**Equal wafer temperatures in moiré alignment**

**Student:** Two gratings seen in infrared through silicon, periods $p_1=$ 4.0 µm and $p_2=$ 4.4 µm. Why should their fringes magnify a misalignment?

**Lecturer:** Take parallel lines, normal incidence and transmissions proportional to $1+\cos\phi_1$ and $1+\cos\phi_2$. Their product contains $\tfrac12\cos(\phi_1-\phi_2)$, the moiré fringe. In mark A the moved wafer carries $p_1$ and the fixed wafer $p_2$; in mark B the periods are exchanged. The central lines of both marks lie at $x=0$ when aligned, and $d$ is the displacement of the moved ones along $x$. We follow the fringe $\phi_1=\phi_2$ that starts at $x=0$. For mark A,

$$\frac{x-d}{p_1}=\frac{x}{p_2}\quad\Rightarrow\quad x_A=\frac{d\,p_2}{p_2-p_1}.$$

Exchanging the periods gives $x_B=-d\,p_1/(p_2-p_1)$, so

$$x_A-x_B=d\,\frac{p_1+p_2}{p_2-p_1}.$$

**Student:** You used the design periods for both wafers. What if the moved one is warmer?

**Lecturer:** That is where equal temperature enters. Let each wafer have a uniform temperature and let the gratings follow the free expansion of silicon. A moved wafer warmer by $\Delta T$ has its periods multiplied by $1+\varepsilon$, with $\varepsilon=\alpha\,\Delta T$ for constant $\alpha$. The same phase condition now gives

$$x_A=\frac{d\,p_2}{p_2-p_1(1+\varepsilon)},\qquad x_B=\frac{d\,p_1}{p_1-p_2(1+\varepsilon)}.$$

**Student:** Then the correction is first order in $\varepsilon$, and the small difference $p_2-p_1$ amplifies it.

**Lecturer:** For one mark, yes. Write $\Delta=p_2-p_1>0$ and expand for $p_2|\varepsilon|<\Delta$:

$$x_A=\frac{d\,p_2}{\Delta}+\frac{d\,p_1p_2}{\Delta^2}\,\varepsilon+\dots,\qquad x_B=-\frac{d\,p_1}{\Delta}+\frac{d\,p_1p_2}{\Delta^2}\,\varepsilon+\dots$$

The first-order terms are equal, sign included. Both fringes are pushed the same way, and the difference loses that push.

**Student:** Cancelled at first order. What survives?

**Lecturer:** Subtract the full expressions. Over a common denominator the numerator is $d(1+\varepsilon)(p_2^2-p_1^2)$, and the denominator is $(1+\varepsilon)\Delta^2-p_1p_2\varepsilon^2$. Hence

$$x_A-x_B=\frac{d\,(p_1+p_2)}{\Delta}\left[1-\frac{p_1p_2\,\varepsilon^2}{(1+\varepsilon)\Delta^2}\right]^{-1}
=\frac{d\,(p_1+p_2)}{\Delta}\left[1+\frac{p_1p_2}{\Delta^2}\,\varepsilon^2+\dots\right].$$

The first correction to the pair is quadratic, so it has the same sign whichever wafer is warmer.

**Student:** Numbers, please. Fixed wafer at 293 K, moved wafer 10 K warmer, $d=$ 100 nm.

**Lecturer:** The compiled expansion coefficient of silicon is 2.6 ppm/K at 293 K (Kaye and Laby Online), so $\varepsilon=$ 2.60 × 10⁻⁵. The results are:

| Quantity | Value |
|---|---|
| Relative fringe shift at equal temperature | 2.10 µm |
| First-order correction to each mark | 0.286 nm |
| Second-order correction to the pair | 1.56 × 10⁻⁴ nm |
| Pair correction as a fraction of its shift | 7.44 × 10⁻⁸ |

**Student:** So if I read mark A alone against the fixed wafer, I keep the first-order error?

**Lecturer:** Yes: a fraction $p_1\varepsilon/\Delta=$ 2.60 × 10⁻⁴ of its shift. Reading the pair replaces that by $p_1p_2\varepsilon^2/\Delta^2$, which is smaller here because $p_2\varepsilon<\Delta$.

The first-order correction to one mark stands against the second-order correction to the pair as $\Delta T$ varies, with $d=$ 100 nm, periods of 4.0 µm and 4.4 µm, and $\alpha=$ 2.6 ppm/K held fixed. The pair's correction is the smaller one over the whole range. Reducing $\Delta T$ tenfold lowers it a hundredfold, but the correction to one mark only tenfold.

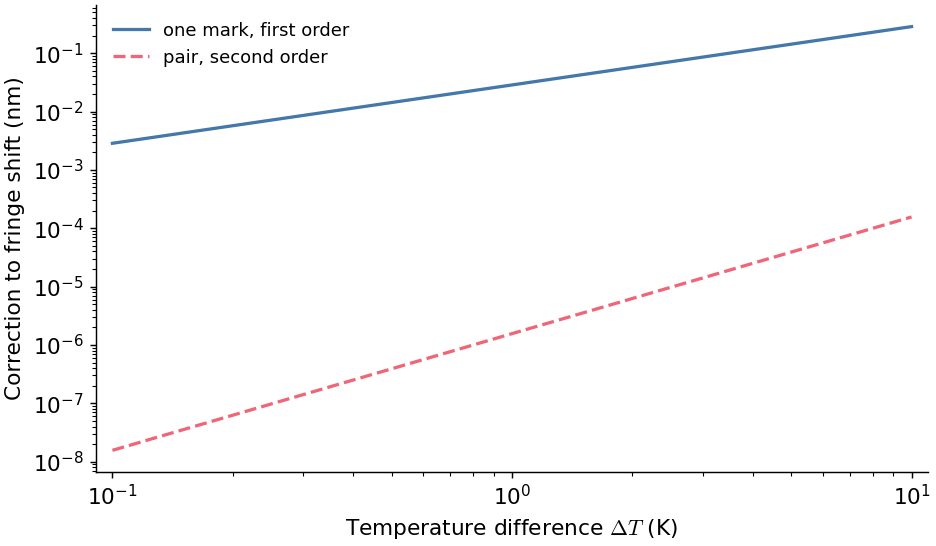

